\section*{Leakage at fixed equivalent oxide thickness: the assumption of low oxide voltage}

\textbf{Problem.} Electrons tunnel from silicon to a gate through a single dielectric layer.
(a) Derive the leakage figure of merit at fixed equivalent oxide thickness (EOT), and mark the step at which the oxide voltage is taken to be low.
(b) Drop that assumption, derive the first correction and bound the remainder.
(c) Find the effect on the ranking of dielectrics.
(d) Find the effect on the EOT that one decade of leakage costs.
(e) Evaluate the corrections for a model of anatase TiO$_2$ on Si with a small conduction-band offset.

\subsection*{Premises and conventions}

The layer is homogeneous, contains no charge and occupies $0<x<t$, with the silicon at $x<0$. Its static relative permittivity along $x$ is $k$. The EOT is defined with the conventional reference permittivity $k_0=3.9$:
\begin{equation}
\mathrm{EOT}=\frac{k_0}{k}\,t .
\label{eq:eot}
\end{equation}
The oxide voltage $V\ge 0$ is the potential drop across this layer, with the gate side positive. The elementary charge is $q>0$.

An electron arrives with zero transverse wave vector and tunnels elastically into an empty state of the gate. At $x=0$ the conduction-band edge of the dielectric lies an energy $\phi$ above the energy of the electron. We identify $\phi$ with the conduction-band offset and hold it independent of $V$. The dielectric has a parabolic band of mass $m$, and the model contains no image potential.

Leakage is measured by the transmission $T$ at this single energy. We take $T$ in the Wentzel--Kramers--Brillouin (WKB) form with unit prefactor,
\begin{equation}
\ln T=-\frac{2}{\hbar}\int_{U>0}\sqrt{2mU(x)}\;dx ,
\label{eq:wkb}
\end{equation}
where $U(x)$ is the height of the band edge above the electron's energy and the integral covers the part of the layer in which $U>0$. These premises are kept throughout; the one that is relaxed is that of low $V$.

\subsection*{(a) Where the assumption enters}

In a homogeneous layer without charge the field is uniform, so the barrier is a trapezoid:
\begin{equation}
U(x)=\phi-qV\,\frac{x}{t}=\phi\left(1-u\,\frac{x}{t}\right),
\qquad u=\frac{qV}{\phi}.
\label{eq:barrier}
\end{equation}
\emph{The assumption of low voltage is the step of setting $u=0$ in Eq.~\eqref{eq:barrier}.} The integrand of Eq.~\eqref{eq:wkb} is then constant. Eliminating $t$ with Eq.~\eqref{eq:eot} gives the transmission $T_0$ of the rectangular barrier:
\begin{equation}
\ln T_0=-S_0,\qquad
S_0=\frac{2t\sqrt{2m\phi}}{\hbar}
=2\,\frac{k}{k_0}\,\mathrm{EOT}\,\frac{\sqrt{2m\phi}}{\hbar}.
\label{eq:S0}
\end{equation}
At equal EOT the properties of the dielectric enter through the product
\begin{equation}
M_0=k\sqrt{m\phi},
\label{eq:M0}
\end{equation}
and the layer with the larger $M_0$ has the smaller transmission. Since $S_0$ is proportional to EOT, lowering $T_0$ by a factor of ten requires the additional EOT
\begin{equation}
\Delta_0=\frac{\mathrm{EOT}\,\ln 10}{S_0}
=\frac{k_0\,\hbar\ln 10}{2k\sqrt{2m\phi}} .
\label{eq:D0}
\end{equation}
The parameter that has been discarded, $u=qV/\phi$, contains neither $k$ nor $m$. At a given voltage it grows as the offset shrinks.

\subsection*{(b) The first correction and its remainder}

For $0<u\le 1$ the barrier extends across the whole layer. With $s=x/t$, Eqs.~\eqref{eq:wkb} and \eqref{eq:barrier} give
\begin{equation}
\ln T=-S_0\,g(u),\qquad
g(u)=\int_0^1\sqrt{1-us}\;ds=\frac{2}{3u}\left[1-(1-u)^{3/2}\right].
\label{eq:g}
\end{equation}
The integrand falls as $u$ rises, so $g$ decreases from $g(0)=1$ to $g(1)=2/3$.

To separate the first correction from the rest, put $w=\sqrt{1-y}$ for $0\le y\le1$. Then $1-y/2-w=(1-w)^2/2$ and $1-w=y/(1+w)$, which together give the identity
\begin{equation}
\sqrt{1-y}=1-\frac{y}{2}-\frac{y^2}{2\left(1+\sqrt{1-y}\right)^2}.
\label{eq:identity}
\end{equation}
Setting $y=us$ and integrating over $s$ yields
\begin{equation}
g(u)=1-\frac{u}{4}-u^2\rho(u),\qquad
\rho(u)=\int_0^1\frac{s^2\,ds}{2\left(1+\sqrt{1-us}\right)^2}.
\label{eq:rho}
\end{equation}
The integrand of $\rho$ increases with $u$. At $u=0$ it equals $s^2/8$, so $\rho(0)=1/24$. At the other end, $g(1)=2/3$ fixes $\rho(1)=1-1/4-2/3=1/12$. Hence $1/24\le\rho\le1/12$ over the whole interval.

The change in the logarithm of the transmission is therefore
\begin{equation}
\delta\equiv\ln\frac{T}{T_0}=S_0\,[1-g(u)]=\delta_1\,[1+4u\rho(u)],
\label{eq:delta}
\end{equation}
and the \textbf{first correction} is
\begin{equation}
\delta_1=\frac{S_0u}{4}
=\frac{k}{k_0}\,\mathrm{EOT}\,\frac{qV}{\hbar}\sqrt{\frac{m}{2\phi}} .
\label{eq:delta1}
\end{equation}
It is positive: the voltage raises the transmission. Because $\sqrt{\phi-qV/2}=\sqrt{\phi}\,[1-u/4+O(u^2)]$, it is equivalent at first order to replacing $\phi$ in Eq.~\eqref{eq:S0} by the mean barrier height $\phi-qV/2$. The bounds on $\rho$ give
\begin{equation}
\frac{u}{6}\le\frac{\delta-\delta_1}{\delta_1}\le\frac{u}{3},
\qquad 0<u\le1 .
\label{eq:bounds}
\end{equation}
Thus $\delta_1$ underestimates $\delta$, and the remainder is at most one third of $\delta_1$.

Two different conditions for a low voltage follow. The \emph{exponent} changes at first order by the fraction $u/4$, which is small when $qV\ll\phi$. The \emph{transmission} changes at first order by the factor $e^{\delta_1}=e^{V/V_1}$, where
\begin{equation}
V_1=\frac{4\phi}{qS_0}.
\label{eq:V1}
\end{equation}
For $T$ itself to stay close to $T_0$ one needs $V\ll V_1$. This is the stricter condition whenever $S_0>4$.

\subsection*{(c) The ranking}

Let $Q$ be the charge per unit area on the gate and $\varepsilon_0$ the vacuum permittivity. Gauss's law and Eq.~\eqref{eq:eot} give
\begin{equation}
Q=\frac{k\varepsilon_0V}{t}=\frac{k_0\varepsilon_0V}{\mathrm{EOT}} .
\label{eq:gauss}
\end{equation}
Layers of equal EOT that hold the same charge therefore carry the same oxide voltage, whatever their permittivity, and we compare them at equal $V$. By Eq.~\eqref{eq:g} the figure of merit becomes
\begin{equation}
M(V)=k\sqrt{m\phi}\;g\!\left(\frac{qV}{\phi}\right)
=k\sqrt{m\phi}-\frac{qV}{4}\,k\sqrt{\frac{m}{\phi}}+O(V^2).
\label{eq:M}
\end{equation}
The correction involves a second combination, $k\sqrt{m/\phi}$, so $M_0$ no longer suffices to order the layers. Of two layers with equal $M_0$, the one with the smaller offset has the larger $u$, the smaller $g$ and hence the larger transmission.

Now take layers A and B with $M_{0A}>M_{0B}$ and $\phi_A<\phi_B$. Layer A has the smaller transmission at $V=0$. Consider the range $qV\le\phi_A$, in which Eq.~\eqref{eq:g} holds for both layers. The logarithmic slope $d\ln g/d\ln u=\sqrt{1-u}/g-1$ decreases with $u$, because $g/\sqrt{1-u}=\int_0^1\sqrt{(1-us)/(1-u)}\;ds$ increases. Since A has the larger $u$, the ratio $M_A/M_B$ falls monotonically with voltage. The two figures of merit therefore cross in this range if and only if $M_A\le M_B$ at $qV=\phi_A$, that is, if $\frac{2}{3}M_{0A}\le M_{0B}\,g(\phi_A/\phi_B)$. When this condition holds, equating the two first-order expressions from Eq.~\eqref{eq:M} gives an estimate of the crossing voltage,
\begin{equation}
qV_\times^{(1)}=\frac{4\,(M_{0A}-M_{0B})}{M_{0A}/\phi_A-M_{0B}/\phi_B}.
\label{eq:cross}
\end{equation}
Without the expansion, the crossing voltage $V_\times$ is, under the same condition, the single solution of $M_A(V)=M_B(V)$ with $qV\le\phi_A$.

\subsection*{(d) The cost of one decade}

Once $T$ depends on $V$, the cost depends on what is held constant while the layer is thickened.

\emph{Fixed voltage.} Here $u$ is constant and $\ln T$ remains proportional to EOT. One decade costs
\begin{equation}
\Delta_V=\frac{\Delta_0}{g(u)}=\Delta_0\left[1+\frac{u}{4}+O(u^2)\right].
\label{eq:DV}
\end{equation}

\emph{Fixed charge.} By Eq.~\eqref{eq:gauss}, $V$ and $u$ now grow in proportion to EOT. So does $S_0$, and the ratio $S_*=S_0/u$ is independent of thickness. Equation~\eqref{eq:g} becomes
\begin{equation}
\ln T=-\frac{2}{3}S_*\left[1-(1-u)^{3/2}\right],\qquad
S_*=\frac{2k\varepsilon_0\phi\sqrt{2m\phi}}{\hbar\,qQ}.
\label{eq:fixedQ}
\end{equation}
With $du/d(\mathrm{EOT})=u/\mathrm{EOT}$, its slope is $d\ln T/d(\mathrm{EOT})=-(S_0/\mathrm{EOT})\sqrt{1-u}$. The local cost per decade, defined as $\ln10$ divided by the magnitude of this slope, is for $u<1$
\begin{equation}
\Delta_Q=\frac{\Delta_0}{\sqrt{1-u}}=\Delta_0\left[1+\frac{u}{2}+O(u^2)\right].
\label{eq:DQ}
\end{equation}
The first correction is twice that at fixed voltage. At fixed field the existing part of the barrier is unchanged, and the added slice lies at the gate end, where the height is $\phi(1-u)$.

A finite step of one decade takes $u$ to a value $u'$. Lowering Eq.~\eqref{eq:fixedQ} by $\ln10$ gives this value and the added EOT:
\begin{equation}
(1-u')^{3/2}=(1-u)^{3/2}-\frac{3\ln10}{2S_*},\qquad
\Delta_Q^{\mathrm{step}}=\mathrm{EOT}\left(\frac{u'}{u}-1\right),
\label{eq:step}
\end{equation}
provided the right-hand side of the first equation is not negative.

For $u\ge1$ the forbidden region is a triangle that ends at $x=t/u=k\varepsilon_0\phi/(qQ)$, a point independent of $t$. Equation~\eqref{eq:wkb} then gives $\ln T=-2S_*/3$ at every such thickness. Starting from $u<1$, the number of decades that can be gained by thickening at fixed charge is therefore limited to
\begin{equation}
N=\frac{2S_*(1-u)^{3/2}}{3\ln10},
\label{eq:N}
\end{equation}
and this limit is reached when the EOT has grown by the factor $1/u$.

\subsection*{(e) Size of the correction for anatase on silicon}

Take an anatase layer with its $c$ axis normal to the interface and no interface layer. Assign to it the bulk static permittivity along $c$, $k=22.7$ (compiled value, Gonzalez et al.). The offset $\phi=0.4$~eV and the mass $m=0.5\,m_e$, with $m_e$ the free-electron mass, are assumed parameters, so the results below belong to this model. The given conditions are $\mathrm{EOT}=1$~nm and $V=0.2$~V.

\emph{Rectangular barrier.} The physical thickness is $t=5.82$~nm. Equations~\eqref{eq:S0} and \eqref{eq:D0} give $S_0=26.7$, $\log_{10}T_0=-11.58$ and $\Delta_0=0.0863$~nm.

\emph{Transmission.} At the given voltage $u=0.500$, and the first correction is $\delta_1=3.33$. It reduces the magnitude of the exponent by 12.5\% and multiplies $T$ by 28.0. The full expression gives $\delta=3.68$, a factor of 39.7, and $\log_{10}T=-9.98$. The remainder is 10.5\% of $\delta_1$, between the bounds of 8.33\% and 16.7\% set by Eq.~\eqref{eq:bounds}. Equations~\eqref{eq:delta} and \eqref{eq:delta1} give the following dependence on voltage at the same EOT.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ (V) & $u$ & $\delta_1$ & $\delta$ & $T/T_0$ \\
\hline
0.05 & 0.125 & 0.833 & 0.852 & 2.34 \\
0.1 & 0.250 & 1.67 & 1.74 & 5.72 \\
0.2 & 0.500 & 3.33 & 3.68 & 39.7 \\
0.3 & 0.750 & 5.00 & 5.93 & 375 \\
\hline
\end{tabular}
\end{center}

The voltage scale of Eq.~\eqref{eq:V1} is $V_1=60.0$~mV. At first order the transmission doubles at $V_1\ln2=41.6$~mV, and the full expression puts the doubling at 40.9~mV. At that voltage the exponent has changed by 2.6\%.

\emph{Ranking.} Call the anatase model A, and compare it with a model dielectric B of the same EOT and the assumed parameters $k_B=12$, $m_B=0.3\,m_e$ and $\phi_B=2$~eV. In units of $\sqrt{m_e\,\mathrm{eV}}$, the figures of merit at zero voltage are $M_{0A}=10.15$ and $M_{0B}=9.30$, so B transmits 9.5 times as much as A. At $V=0.2$~V they are $M_A=8.75$ and $M_B=9.06$, and A transmits 2.3 times as much as B. The order is reversed. Equation~\eqref{eq:cross} places the crossing at $V_\times^{(1)}=0.165$~V, and the unexpanded expressions cross at $V_\times=0.152$~V.

The logarithm of the transmission, $\log_{10}T$, is plotted against the oxide voltage for both layers at $\mathrm{EOT}=1$~nm, over the range $qV<\phi_A$. Layer A starts lower but rises by 3.9 decades across this range, against 0.55 for B with its larger offset, so A leaks more above $V_\times$. The rectangular barrier misses this rise altogether, while the first correction follows the full curve for A at low voltage and falls increasingly below it as $qV$ approaches $\phi_A$.

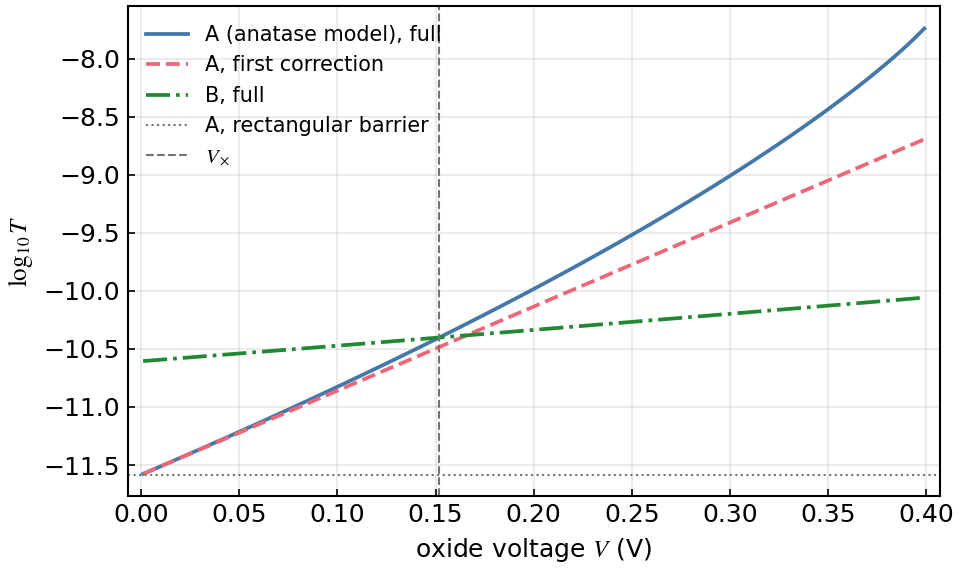

\emph{Cost of a decade.} At fixed voltage the first correction raises the cost by 12.5\%, to 0.0971~nm; the full value is $\Delta_V=0.100$~nm. At fixed charge, here $Q/q=0.0431$~nm$^{-2}$, the first correction raises the local cost by 25\%, to 0.108~nm; the full value is $\Delta_Q=0.122$~nm. The finite step of Eq.~\eqref{eq:step} costs 0.126~nm. By Eq.~\eqref{eq:N}, thickening the layer at this charge lowers the transmission by at most $N=5.46$ decades, a limit reached at an EOT of 2~nm.